# Counting isotropic tensors and averaging with an overcomplete set

The average of a rank-$n$ tensor over all orientations is an isotropic tensor, which can be written with Kronecker deltas and the Levi-Civita symbol. This page derives the number $N_n$ of independent isotropic tensors, finds the ranks up to 8 at which the delta and epsilon products outnumber them, and constructs the average from the dependent set. The rank-8 formula is then applied to four-photon absorption in a model of N₂ gas.

## Premises and conventions

1. Space is three-dimensional. Cartesian indices take the values $x,y,z$ and are summed when repeated. No symmetry under exchange of indices is assumed before the illustration.
2. The group is SO(3), the real orthogonal $3\times3$ matrices $R$ of determinant $+1$. A rotation acts on a tensor by
$$[D(R)T]_{i_1\dots i_n}=R_{i_1\lambda_1}\cdots R_{i_n\lambda_n}T_{\lambda_1\dots\lambda_n}.$$
When $R$ is the orientation of a molecule, Latin indices refer to the laboratory and Greek indices to the molecule. A tensor is *isotropic* if $D(R)T=T$ for every $R$.
3. Angle brackets denote the average with the normalised Haar measure. This measure is unchanged by $R\to R'R$, $R\to RR'$ and $R\to R^{-1}$, and it defines a uniform distribution of orientations.
4. A tensor is treated as a column of $3^n$ components, and a dot denotes full contraction without complex conjugation. Then $D(R)$ is a real orthogonal matrix, with $D(R')D(R)=D(R'R)$.

## Step 1. The average is a projector

Define the matrix $P=\langle D(R)\rangle$, with entries

$$P_{i_1\dots i_n;\lambda_1\dots\lambda_n}=\langle R_{i_1\lambda_1}\cdots R_{i_n\lambda_n}\rangle. \tag{1}$$

Invariance of the measure gives $D(R')P=P$, so $PT$ is isotropic for every $T$. If $T$ is already isotropic, then $PT=T$. Hence $P^2=P$, and the image of $P$ is the space of isotropic tensors. Since $D(R)^{\mathsf T}=D(R^{-1})$, invariance under inversion gives $P^{\mathsf T}=P$, so the projection is orthogonal.

The trace of a projector is the dimension of its image. The matrix $D(R)$ is the Kronecker product of $n$ copies of $R$, and the trace of a Kronecker product is the product of the traces. Therefore

$$N_n=\operatorname{tr}P=\langle(\operatorname{tr}R)^n\rangle. \tag{2}$$

## Step 2. The counting integral

A rotation through the angle $\phi$ has eigenvalues $1$, $e^{i\phi}$ and $e^{-i\phi}$, so $\operatorname{tr}R=1+2\cos\phi$.

To find the distribution of $\phi$, represent the rotation about the unit axis $\hat{\mathbf n}$ by the unit quaternion $q=(\cos\frac\phi2,\ \hat{\mathbf n}\sin\frac\phi2)$. The quaternions $q$ and $-q$ give the same rotation, so the hemisphere $0\le\phi\le\pi$ covers the group. Multiplication by a fixed unit quaternion preserves lengths, which makes the uniform measure on the unit three-sphere the Haar measure.

At fixed $\phi$ the vector part of $q$ sweeps a two-sphere of area $4\pi\sin^2(\phi/2)$. The density of $\phi$ is thus proportional to $2\sin^2(\phi/2)=1-\cos\phi$, whose integral from $0$ to $\pi$ is $\pi$. Equation (2) becomes

$$\boxed{N_n=\frac1\pi\int_0^\pi(1+2\cos\phi)^n\,(1-\cos\phi)\,d\phi} \tag{3}$$

To evaluate it, put $w=e^{i\phi}$ and expand $(w^{-1}+1+w)^n=\sum_p c_{n,p}w^p$, where $c_{n,p}=c_{n,-p}$. The integrand is even in $\phi$, so (3) is the mean over a full period, which picks out the constant term. With $\cos\phi=(w+w^{-1})/2$, that term is $c_{n,0}-c_{n,1}$.

A contribution to $c_{n,0}$ takes $w$ from $k$ of the $n$ factors and $w^{-1}$ from another $k$. A contribution to $c_{n,1}$ takes $w$ from $k+1$ factors and $w^{-1}$ from $k$. Counting these choices gives

$$N_n=\sum_{k\ge0}\left[\binom n{2k}\binom{2k}k-\binom n{2k+1}\binom{2k+1}k\right]. \tag{4}$$

## Step 3. Counting the isomers

The tensors $\delta_{ij}$ and $\epsilon_{ijk}$ are isotropic because $RR^{\mathsf T}=1$ and $\det R=1$. By the first fundamental theorem of invariant theory for SO(3), their products span all isotropic tensors. A product of two epsilons equals a $3\times3$ determinant of deltas, so products with at most one epsilon suffice.

An *isomer* is a product of $n/2$ deltas for even $n$, or of one epsilon and $(n-3)/2$ deltas for odd $n\ge3$. The indices of the epsilon are written in order of their positions. For even $n$, the first position has $n-1$ possible partners, the next free position has $n-3$, and so on. For odd $n$, three positions are first chosen for the epsilon. With $(-1)!!=1$, the number of isomers is

$$Q_n=(n-1)!!\quad(n\text{ even}),\qquad Q_n=\binom n3(n-4)!!\quad(n\ge3\text{ odd}),$$

and there is no isomer at $n=1$. Because the isomers span a space of dimension $N_n$, they obey $Q_n-N_n$ independent linear relations.

| Rank $n$ | Independent tensors $N_n$ | Isomers $Q_n$ | Relations |
|---|---|---|---|
| 0 | 1 | 1 | 0 |
| 1 | 0 | 0 | 0 |
| 2 | 1 | 1 | 0 |
| 3 | 1 | 1 | 0 |
| 4 | 3 | 3 | 0 |
| 5 | 6 | 10 | 4 |
| 6 | 15 | 15 | 0 |
| 7 | 36 | 105 | 69 |
| 8 | 91 | 105 | 14 |

At ranks 5, 7 and 8 the isomers are *overcomplete*: they span the space but are linearly dependent. The electric-dipole susceptibility $\chi^{(7)}$ has eight indices, so in an isotropic medium it has 91 independent components before any permutation symmetry is imposed.

## Step 4. The relations

Among four indices that each take three values, at least two are equal. A tensor antisymmetric in four indices therefore vanishes. Antisymmetrising $\epsilon_{jkl}\delta_{ip}$ over $i,j,k,l$ gives the rank-5 relation

$$\epsilon_{jkl}\delta_{ip}-\epsilon_{ikl}\delta_{jp}+\epsilon_{ijl}\delta_{kp}-\epsilon_{ijk}\delta_{lp}=0. \tag{5}$$

Multiplying it by a further delta gives relations at rank 7.

In a product of deltas alone, the four antisymmetrised indices must sit on four different deltas, or the terms cancel in pairs. This requires eight indices and gives

$$\det\begin{pmatrix}\delta_{i_1i_5}&\delta_{i_1i_6}&\delta_{i_1i_7}&\delta_{i_1i_8}\\ \delta_{i_2i_5}&\delta_{i_2i_6}&\delta_{i_2i_7}&\delta_{i_2i_8}\\ \delta_{i_3i_5}&\delta_{i_3i_6}&\delta_{i_3i_7}&\delta_{i_3i_8}\\ \delta_{i_4i_5}&\delta_{i_4i_6}&\delta_{i_4i_7}&\delta_{i_4i_8}\end{pmatrix}=0. \tag{6}$$

There is one such determinant for each of the $\frac12\binom84=35$ splits $\sigma$ of the eight positions into two sets of four. Its coefficients form a vector $r_\sigma$, with entries $\pm1$ on the 24 isomers whose deltas all link the two sets and zeros elsewhere.

To find the span of these vectors, apply the Cauchy–Schwarz inequality to the nonzero eigenvalues of a real symmetric matrix $K\ne0$:

$$\operatorname{rank}K\ge\frac{(\operatorname{tr}K)^2}{\operatorname{tr}K^2}, \tag{7}$$

with equality precisely when those eigenvalues are all equal. Take $K_{\sigma\sigma'}=r_\sigma\cdot r_{\sigma'}$, whose diagonal entries are 24.

For a given $\sigma$, 16 other splits cut the positions into cells of sizes $3,1,1,3$, and 18 cut them into cells of sizes $2,2,2,2$. An isomer common to both determinants pairs each cell with the cell opposite to it in both splits. This can be done in $3!\,1!=6$ and $2!\,2!=4$ ways, respectively. Exchanging two positions within a cell reverses the sign in both determinants, so the common terms add with one sign, and $|K_{\sigma\sigma'}|$ is 6 or 4. Hence

$$\operatorname{rank}K\ge\frac{(35\cdot24)^2}{35\,(24^2+16\cdot6^2+18\cdot4^2)}=14.$$

The rank of $K$ is the dimension of the span of the $r_\sigma$, which cannot exceed $Q_8-N_8=14$. The determinants (6) therefore generate every relation at rank 8.

## Step 5. Averaging with dependent isomers

Let $F$ be the $3^n\times Q_n$ matrix whose columns are the isomers $f_a$, and let $G=F^{\mathsf T}F$ be their Gram matrix. Since $v^{\mathsf T}Gv=|Fv|^2$ for real $v$, the matrices $G$ and $F$ have the same null space. Thus $G$ has rank $N_n$ and has no inverse when the isomers are overcomplete.

Choose any matrix $M$ with $GMG=G$. One such matrix is the pseudoinverse $G^+$, which inverts the nonzero eigenvalues of $G$ and keeps the zero ones. Then

$$P=FMF^{\mathsf T}=\sum_{a,b}M_{ab}\,f_af_b^{\mathsf T}. \tag{8}$$

To prove this, note that $G(MG-1)=0$ implies $F(MG-1)=0$, because the null spaces agree. It follows that $(FMF^{\mathsf T})F=F$, so $FMF^{\mathsf T}$ leaves every isomer unchanged. It also annihilates every tensor orthogonal to the isomers, through its factor $F^{\mathsf T}$. These two properties define the orthogonal projector $P$.

For a laboratory tensor $L$ and a molecular tensor $X$, equation (8) gives

$$\langle L\cdot D(R)X\rangle=\sum_{a,b}(L\cdot f_a)\,M_{ab}\,(f_b\cdot X). \tag{9}$$

If $r$ is the coefficient vector of a relation, then $Fr=0$, and adding a multiple of $rr^{\mathsf T}$ to $M$ changes neither (8) nor (9). Overcompleteness makes the coefficients non-unique while the average stays unique.

At rank 5, each isomer has squared norm $6\cdot3=18$. Its overlap is $\pm6$ with the six isomers whose delta shares one position with its own. Its overlap with the other three is zero, because a delta then contracts two indices of an epsilon. Hence $\operatorname{tr}G=180$ and $\operatorname{tr}G^2=5400$, and the right side of (7) equals $N_5$.

The nonzero eigenvalues are therefore all equal to $\operatorname{tr}G/N_5=30$. This gives $G^2=30\,G$, so $M$ can be taken proportional to the unit matrix:

$$P=\sum_a f_af_a^{\mathsf T}/30\qquad(n=5).$$

## Step 6. The coefficients at rank 8

Regard each isomer as a pairing of the eight positions, writing $(12)$ for $\delta_{i_1i_2}$. Two pairings together form closed loops, and each loop contributes a factor $\delta_{ii}=3$ to $G_{ab}$. The *type* of the pair lists how many deltas of $f_a$ lie in each loop. The five types are the partitions of four: $1^4$ (four loops with one delta each), $211$, $22$, $31$ and $4$.

Any two pairs of the same type are related by a permutation of the positions. Such permutations leave $G$ unchanged, and hence also $G^+$, which is a function of $G$. There is therefore a valid $M$ that depends on the type alone. Write it as $M_{ab}=m_{\text{type}}/\Delta$, with the common denominator $\Delta=8\cdot9!!=7560$.

To fix the five numbers, compare (1) with (8) for components with laboratory indices $zzzzxxyy$. Three isomers are nonzero there, namely $(56)(78)$ times the three pairings of positions $1,2,3,4$. Each molecular index string in the table below also keeps three isomers, so each component is a sum of nine entries of $M$.

For example, $zzzxzxyy$ keeps $(46)(78)$ times the three pairings of positions $1,2,3,5$. Three of the nine pairs share a delta within positions $1,2,3$ and have type $211$, and the other six have type $31$. The other rows follow by tracing the loops in the same way.

For the direct average (1), use Euler angles with $R=R_z(\alpha)R_y(\beta)R_z(\gamma)$. The Haar measure is uniform in $\alpha$, $\gamma$ and $u=\cos\beta$, and

$$R=\begin{pmatrix}u\cos\alpha\cos\gamma-\sin\alpha\sin\gamma&-u\cos\alpha\sin\gamma-\sin\alpha\cos\gamma&\cos\alpha\sin\beta\\ u\sin\alpha\cos\gamma+\cos\alpha\sin\gamma&-u\sin\alpha\sin\gamma+\cos\alpha\cos\gamma&\sin\alpha\sin\beta\\ -\sin\beta\cos\gamma&\sin\beta\sin\gamma&u\end{pmatrix}.$$

The averages over $\alpha$ and $\gamma$ use $\langle\cos^4\rangle=\langle\sin^4\rangle=3/8$ and $\langle\cos^2\sin^2\rangle=1/8$, and terms with an odd power of a sine or cosine vanish. The remaining average uses $\langle u^{2k}\rangle=1/(2k+1)$.

| Molecular indices | Average over $\alpha,\gamma$ | $\Delta P$ from (1) | $\Delta P$ from (8) |
|---|---|---|---|
| $zzzzxxyy$ | $u^4(1+22u^2+u^4)/64$ | 408 | $3m_{1^4}+6m_{211}$ |
| $zzzzxyxy$ | $u^4(1-10u^2+u^4)/64$ | -132 | $3m_{211}+6m_{22}$ |
| $zzzxzxyy$ | $-u^4(1-u^2)(11+u^2)/64$ | -78 | $3m_{211}+6m_{31}$ |
| $zzzxxyyz$ | $u^4(1-u^2)(5-u^2)/64$ | 30 | $3m_{31}+6m_4$ |

Equating the last two columns gives four equations, which are independent because each brings in a new unknown. Setting $m_4=-t$ and solving from the bottom row upwards gives

$$(m_{1^4},m_{211},m_{22},m_{31},m_4)=(228,\ -46,\ 1,\ 10,\ 0)+t\,(8,-4,2,2,-1). \tag{10}$$

Every value of $t$ is admissible. To see this, consider the nonzero matrix $\sum_\sigma r_\sigma r_\sigma^{\mathsf T}$. Permutations of the positions permute the $r_\sigma$ up to sign, so its entries depend on the type alone. It contributes nothing to (8), so it solves the homogeneous equations and is proportional to the term in $t$. One member of the family (10) is $G^+$, and the others differ from it by multiples of this matrix, so all give the same $P$.

A loop through $p$ given deltas can be closed in $2^{p-1}(p-1)!$ ways. A fixed isomer therefore has $1$, $12$, $12$, $32$ and $48$ partners of the five types. With these weights, (10) shows that every row and column of $M$ sums to $8/\Delta=1/945$, whatever the value of $t$.

## Illustration: four-photon absorption in a model of N₂ gas

Model the gas as independent, rigid, linear molecules whose orientations are uniformly distributed and fixed during the interaction. One beam, with polarisation vector $\mathbf e$ and $\mathbf e\cdot\mathbf e^*=1$, supplies all four photons. In the electric-dipole approximation and lowest-order perturbation theory, the rate at a given intensity and frequency is proportional to $\langle|A|^2\rangle$, where

$$A=e_ie_je_ke_l\,[D(R)T]_{ijkl}.$$

The four factors of $\mathbf e$ are identical, so the molecular transition tensor $T$ can be taken totally symmetric. It is also assumed real. The rate is then the rank-8 average (9), with $X=T\otimes T$ and with $L$ the product of four factors $\mathbf e$ and four factors $\mathbf e^*$.

Sort the isomers by the number $\ell$ of deltas that link the first four positions to the last four. There are $3\cdot3=9$ with $\ell=0$, $6\cdot6\cdot2=72$ with $\ell=2$ and $4!=24$ with $\ell=4$. By the symmetry of $T$, the contraction $f_b\cdot X$ takes one value $I_\ell$ in each class:

$$I_0=(T_{\lambda\lambda\mu\mu})^2,\qquad I_2=T_{\kappa\kappa\mu\nu}T_{\lambda\lambda\mu\nu},\qquad I_4=T_{\kappa\lambda\mu\nu}T_{\kappa\lambda\mu\nu}.$$

**Linear polarisation.** Here $\mathbf e$ is real and $L\cdot f_a=1$ for every isomer. The column sum of $M$ gives

$$\langle|A|^2\rangle_{\rm lin}=(9I_0+72I_2+24I_4)/945. \tag{11}$$

**Circular polarisation.** Now $\mathbf e\cdot\mathbf e=0$, so $L\cdot f_a$ is 1 for the 24 isomers with $\ell=4$ and 0 for the rest. For a fixed $f_b$, these 24 partners divide among the types as follows.

- If $f_b$ has $\ell=0$, eight partners map its pairs onto its pairs and have type $22$. The other 16 form a single loop.
- If $f_b$ has $\ell=2$, two partners share both of its linking deltas (type $211$), two swap their ends (type $22$), and eight share one of them (type $31$). The other 12 form a single loop.
- If $f_b$ has $\ell=4$, the loops are the cycles of a permutation of four objects. The five types occur $1$, $6$, $3$, $8$ and $6$ times.

The sums of $m_{\text{type}}$ in these three cases are 8, -10 and 35, and $t$ cancels in each. Multiplying by the class sizes and dividing by $\Delta$ gives

$$\langle|A|^2\rangle_{\rm circ}=(3I_0-30I_2+35I_4)/315. \tag{12}$$

**Numbers.** Let $T$ be cylindrically symmetric about the molecular axis $z$. In an arbitrary common unit, its components are assumed to be

- $T_{zzzz}=T_\parallel=1.0$,
- $T_{xxzz}=T_{yyzz}=T_\times=0.1$,
- $T_{xxxx}=T_{yyyy}=3T_{xxyy}=T_\perp=0.4$.

Components that are not index permutations of these vanish. The three contractions are

$$I_0=\left(T_\parallel+4T_\times+\tfrac83T_\perp\right)^2=6.08,$$

$$I_2=(T_\parallel+2T_\times)^2+2\left(T_\times+\tfrac43T_\perp\right)^2=2.24,$$

$$I_4=T_\parallel^2+12T_\times^2+\tfrac83T_\perp^2=1.55.$$

In the square of that unit, (11) and (12) give $\langle|A|^2\rangle_{\rm lin}=0.268$ and $\langle|A|^2\rangle_{\rm circ}=0.0163$.

Both values can be checked without isomers. In the molecular frame,

$$A=T_\parallel e_z^4+6T_\times e_z^2(e_x^2+e_y^2)+T_\perp(e_x^2+e_y^2)^2.$$

For linear light, $e_z$ is uniform on $[-1,1]$ and $e_x^2+e_y^2=1-e_z^2$, and integration gives 0.268. For circular light, $e_x^2+e_y^2=-e_z^2$ and $|e_z|^2=\frac12\sin^2\theta$, where $\theta$ is the angle between the beam and the molecular axis. The average is then $(T_\parallel-6T_\times+T_\perp)^2\langle\sin^8\theta\rangle/16=0.0163$.

For the model gas with this assumed tensor, the four-photon rate in circular light is 0.0606 times the rate in linear light of the same intensity and frequency, for every choice of $t$ in the overcomplete average.

The ratio $\langle|A|^2\rangle_{\rm circ}/\langle|A|^2\rangle_{\rm lin}$ from (11) and (12) is plotted against $T_\times$ at fixed $T_\parallel=1.0$, for the assumed $T_\perp=0.4$ and for $T_\perp=0$ and $1$. Each curve falls to zero at $T_\times=(T_\parallel+T_\perp)/6$, and the ratio found above is small because the assumed $T_\times=0.1$ lies near this zero, at 0.23. For negative $T_\times$ circular light can be absorbed more strongly than linear light, and near $T_\times=-1/2$ the curve for the assumed $T_\perp$ comes close to 4.375, the ratio for a traceless tensor ($I_0=I_2=0$).

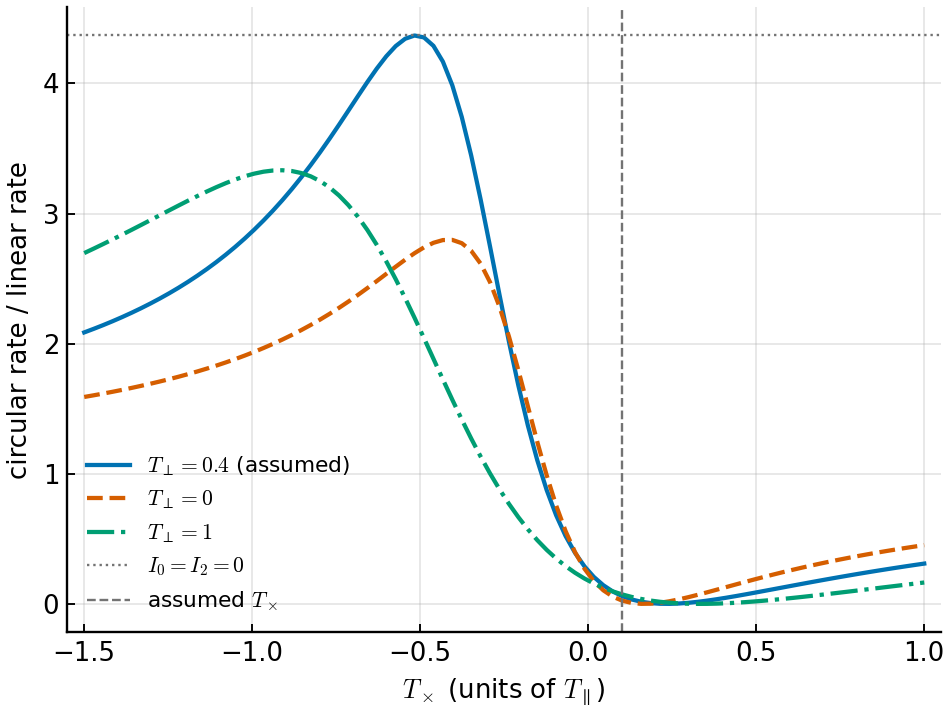

